You want to watch a density wave, 40 atomic steps long, travel one wavelength across a growing crystal within 15 hours. Fewer than one island should be expected on a square one wavelength wide. Choose the terrace width and the flux excess. The curves come from a model of straight, perfectly absorbing steps, with rough parameters for very flat Si(111) near 1500 K.

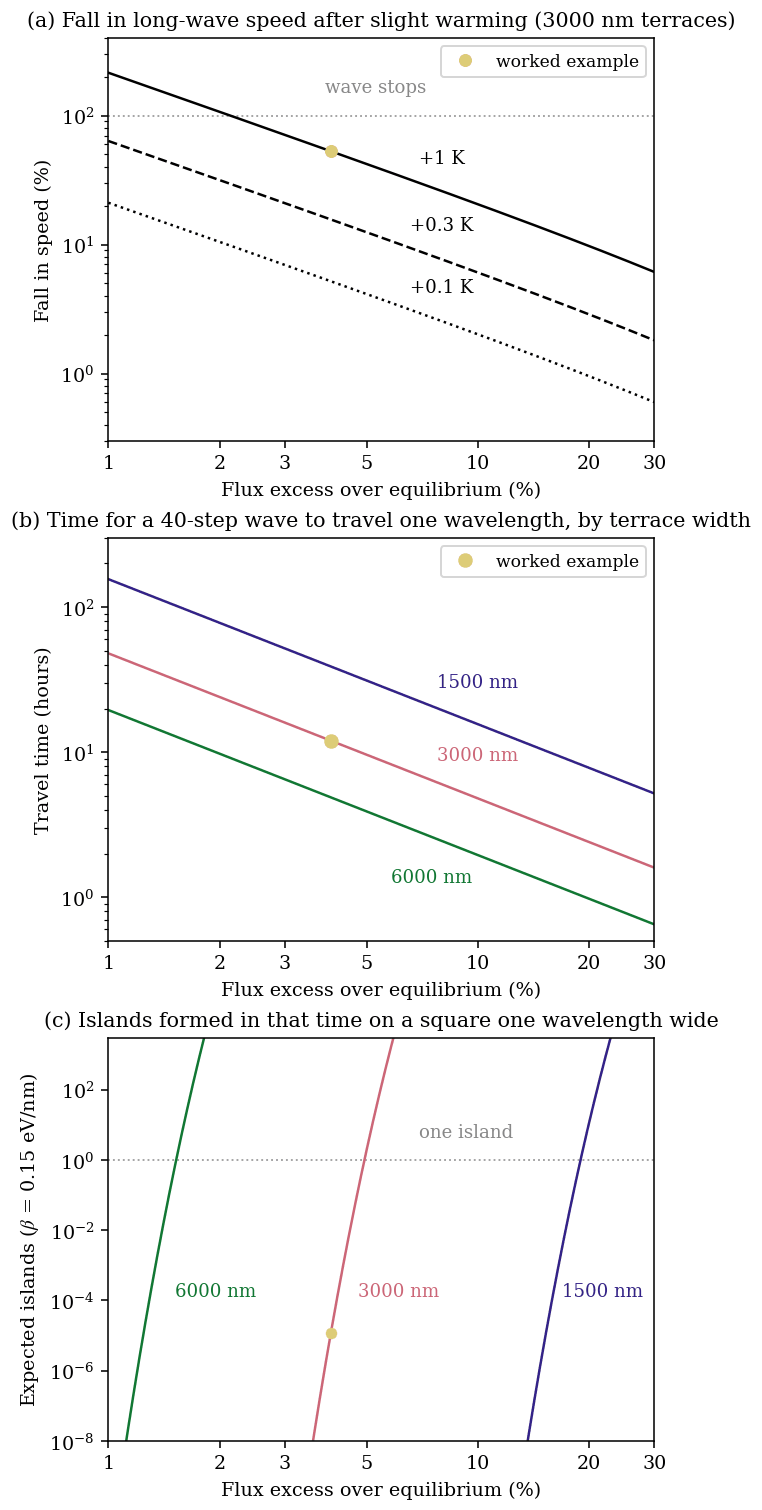

For each width, panel (b) sets the lowest usable excess, where the curve drops to 15 hours. Panel (c) sets the highest, where the same colour crosses the dotted line. Compare the three windows as ratios of highest to lowest.

**Choice: 1500 nm terraces, 14% excess.** The slowest curve leaves the widest window, about 10 to 19%. The trip takes about 11 hours, and the excess may fall by a quarter or rise by a third.

**Line energy.** The island barrier scales nearly as $\beta^2/s$, with $\beta$ the edge energy per length and $s$ the excess. So $\beta$ may be lower by the factor $\sqrt{14/19}\approx0.86$, reaching about 0.13 eV/nm.

**Temperature.** Warming raises desorption and eats into the excess, so panel (a), though drawn for 3000 nm, is a fair guide. Compare its solid line at 14% with the yellow point: that difference is your gain in tolerance to a 1 K drift.